Singlet–triplet splitting of H₂: a wrong attempt and its repair

Student: This is the attempt you marked wrong. It computes ΔE = E_T − E_S, the gap between the lowest triplet and singlet of H₂, from a surface integral. I cannot find the mistake.

Lecturer: It is wrong by a power of the distance. State your conventions first.

Student: I use atomic units and clamp the protons A and B on the z axis at −a and +a, with R = 2a. I want the leading term for R ≫ 1. Electron i has axial coordinate zᵢ and transverse position vector ρᵢ, and r denotes the distance between the particles in its subscript. The Hamiltonian is

H = −(∇₁² + ∇₂²)/2 − 1/r_1A − 1/r_2B + V,
V = 1/R − 1/r_1B − 1/r_2A + 1/r₁₂.

From the real, normalised spatial eigenfunctions I form Φ = (Ψ_S + Ψ_T)/√2, with signs chosen to put electron 1 on A and electron 2 on B. Exchanging the electrons gives Φ′ = (Ψ_S − Ψ_T)/√2.

I integrate Ψ_S HΨ_T − Ψ_T HΨ_S over the half z₁ < z₂ of the six-dimensional space, where Ψ_S Ψ_T integrates to 1/2 at large R. Green's theorem gives ΔE = ∫ (Φ ∂ₙΦ′ − Φ′ ∂ₙΦ) dS on the surface z₁ = z₂ = z. Here ∂ₙ = (∂/∂z₁ − ∂/∂z₂)/√2 and dS = √2 dz d²ρ₁ d²ρ₂. Exchange reverses the normal, so the two terms contribute equally:

ΔE = −2 ∫ Φ′ (∂/∂z₁ − ∂/∂z₂)Φ dz d²ρ₁ d²ρ₂.   (1)

The wrong attempt

Student: The atoms are neutral and far apart, so I take a product of 1s orbitals:

Φ ≈ Φ₀ = exp(−r_1A − r_2B)/π.   (2, wrong)

Near the axis and between the nuclei, the derivative in (1) gives −2Φ₀. Expanding the distances to second order in the transverse coordinates gives, on the surface,

Φ₀Φ₀′ = π⁻² exp[−2R − (ρ₁² + ρ₂²)/w], with w = (a² − z²)/a.

Each transverse integral gives πw, and beyond the nuclei the integrand falls exponentially. With z running from −a to a,

ΔE_wrong = 4 e^(−2R) ∫ w² dz = (8/15) R³ e^(−2R).   (3, wrong)

That is positive and has the decay of two tunnelling electrons. What gives it away?

The symptom

Lecturer: Your integrand peaks at ρ₁ = ρ₂ = 0, where the electrons coincide and their repulsion is infinite. The repulsion has left no mark on it. Test your function in the Schrödinger equation. Two neutral atoms have energy −1, up to terms that fall faster than 1/R, and (H + 1)Φ₀ = VΦ₀. The residual is V.

Student: But V is of order 1/R over most of the tunnelling path. It vanishes as the atoms separate.

Lecturer: And the path lengthens in proportion to R. Under the barrier each electron's amplitude decays at a rate κ near 1. Adding V raises (κ₁² + κ₂²)/2 by V, and hence κ₁ + κ₂ by V to first order. When both electrons advance by ds, ln Φ loses an extra V ds. Follow them to the midpoint along z₁ = −s, z₂ = s, at transverse separation ρ₁₂ = |ρ₁ − ρ₂|, measuring distances to the nuclei along the axis:

∫₀ᵃ V ds = 1/2 − 2 ln 2 + (1/2) asinh(R/ρ₁₂).

Your own Gaussian puts ρ₁₂ at order √R. If (2) were the leading term, this integral would tend to zero at large R. Instead it grows as (1/4) ln R. That is the symptom: the neglected correction increases as the atoms separate.

The faulty line

Student: Yet Φ₀ approaches Φ in norm.

Lecturer: The norm comes from the regions near the nuclei, whereas (1) samples the far tail and needs it with a small relative error. Line (2) is the faulty one. It omits the distortion of each tail by the other electron and by the other nucleus, together with the 1/R term that accompanies them in V. Equation (1) stands.

The mended derivation

Lecturer: Write Φ = χΦ₀. The Schrödinger equation becomes

n₁·∇₁χ + n₂·∇₂χ − (∇₁² + ∇₂²)χ/2 + Vχ = 0,

where n₁ and n₂ are unit vectors from A to electron 1 and from B to electron 2. At transverse distances of order √R, these vectors lean off the axis by angles of order R^(−1/2). The solution of (4) below is √(r₁₂ + z₂ − z₁) times a factor that varies over lengths of order R. Thus χ varies over lengths of order r₁₂, which is of order √R near the surface and of order R over most of the path. The transverse derivatives contribute at most of order R^(−1/2) χ/r₁₂ and the Laplacians of order χ/r₁₂². Both are small beside the repulsion term χ/r₁₂ and drop out at leading order. Putting z₁ = z − s and z₂ = z + s leaves

∂ ln χ/∂s = V = 1/(2a) − 1/(a − z + s) − 1/(a + z + s) + 1/√(4s² + ρ₁₂²).   (4)

Student: That needs a starting value. Why can't I choose χ = 1 on the surface and keep my answer?

Lecturer: Because the value is fixed at the other end. The path begins at s = a − |z|, where one electron sits on its own nucleus. The other electron then sees a neutral atom, the terms of V cancel in pairs, and χ = 1. Integrate (4) from there to s = 0 and set q = |z|/a. On the surface χ is the product of three factors:

proton–proton: exp[−(1 − q)/2]
electron–other-nucleus, both electrons together: 4/(1 + q)
electron–electron: √(ρ₁₂/[4a(1 − q)])

The last uses asinh x ≈ ln 2x for ρ₁₂ ≪ a(1 − q). Exchange leaves all three unchanged, so your integrand must be multiplied by

χ² = 4ρ₁₂ e^(q − 1)/[a(1 + q)²(1 − q)].   (5)

Student: Equation (1) also differentiates χ.

Lecturer: By (4), that term has relative size V, of order R^(−1/2) on the surface, so it drops out too. In your Gaussian the vector ρ₁ − ρ₂ has weight exp[−ρ₁₂²/(2w)], so the mean of ρ₁₂ is √(πw/2). Write ⟨χ²⟩ for (5) with this mean inserted. With w = a(1 − q²),

ΔE = 8a e^(−2R) ∫₀¹ w² ⟨χ²⟩ dq = C R^(5/2) e^(−2R),   (6)

C = 4√π ∫₀¹ (1 − q)^(3/2) (1 + q)^(1/2) e^(q − 1) dq = 1.637.

The integrand is positive, so this leading term puts the singlet below the triplet at every R. The repulsion supplies ρ₁₂/a, of order R^(−1/2), which turns your R³ into R^(5/2).

The size of the error

Lecturer: Dividing (3) by (6) gives 8√R/(15C) = 0.326 √R. The table compares the two leading terms, so it leaves out the corrections dropped under the premise R ≫ 1.

R (bohr) | wrong, (3) (hartree) | mended, (6) (hartree) | ratio
8 | 3.07 × 10⁻⁵ | 3.33 × 10⁻⁵ | 0.92
10 | 1.10 × 10⁻⁶ | 1.07 × 10⁻⁶ | 1.03
12 | 3.48 × 10⁻⁸ | 3.08 × 10⁻⁸ | 1.13
15 | 1.68 × 10⁻¹⁰ | 1.33 × 10⁻¹⁰ | 1.26

Your result is 7.8 percent below (6) at 8 bohr and 26 percent above it at 15 bohr.

Student: Then the two agree at 9.42 bohr. Doesn't that show that the distortion is weak in this range?

Lecturer: It shows that two omissions compensate there. Restore the two factors that involve the nuclei. Averaging the square of their product with your weight w² multiplies (3) by

30 ∫₀¹ (1 − q)² e^(q − 1) dq = 30(2 − 5/e) = 4.82.

Restoring the electron–electron factor then multiplies the result by 0.637/√R, which is 0.225 at 8 bohr and 0.164 at 15 bohr. Each correction changes the splitting by more than a factor of four throughout the range. One is constant and the other falls with R, so their product passes through 1 once, and beyond that point your error grows without bound.

The factor that multiplies your result (3) is plotted against R, on logarithmic axes, for each correction and for their product. The nuclear factor stays at 4.82, while the electron–electron factor falls as R^(−1/2). Their product, the ratio of (6) to (3), crosses 1 at 9.42 bohr, where neither factor alone is close to 1.

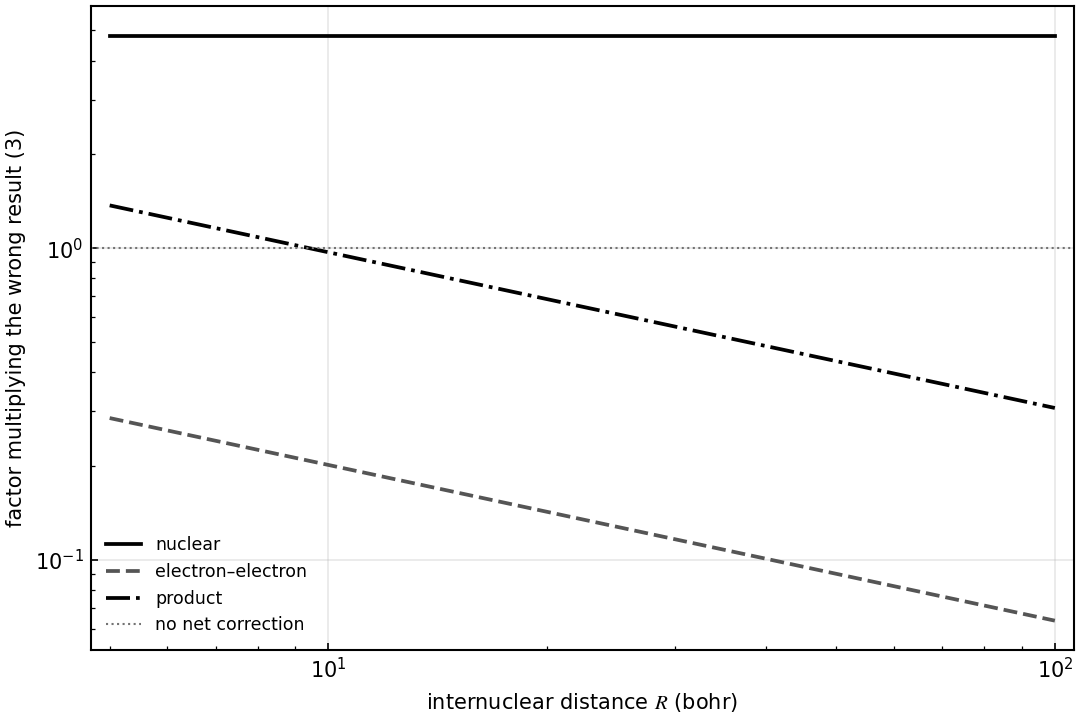

Student: Is the wrong power peculiar to hydrogen?

Lecturer: No. Take two like atoms, each with one s electron bound by g²/2 outside a singly charged core. The tail goes as r^(1/g − 1) e^(−gr), and (4) becomes g ∂ ln χ/∂s = V. The four tails in ΦΦ′ give R^(4/g − 4), and the axial and transverse integrations give R³. The repulsion gives (ρ₁₂/R)^(1/g), of order R^(−1/(2g)). Hence ΔE is proportional to R^(7/(2g) − 1) e^(−2gR), and omitting χ multiplies it by a spurious factor that grows as R^(1/(2g)).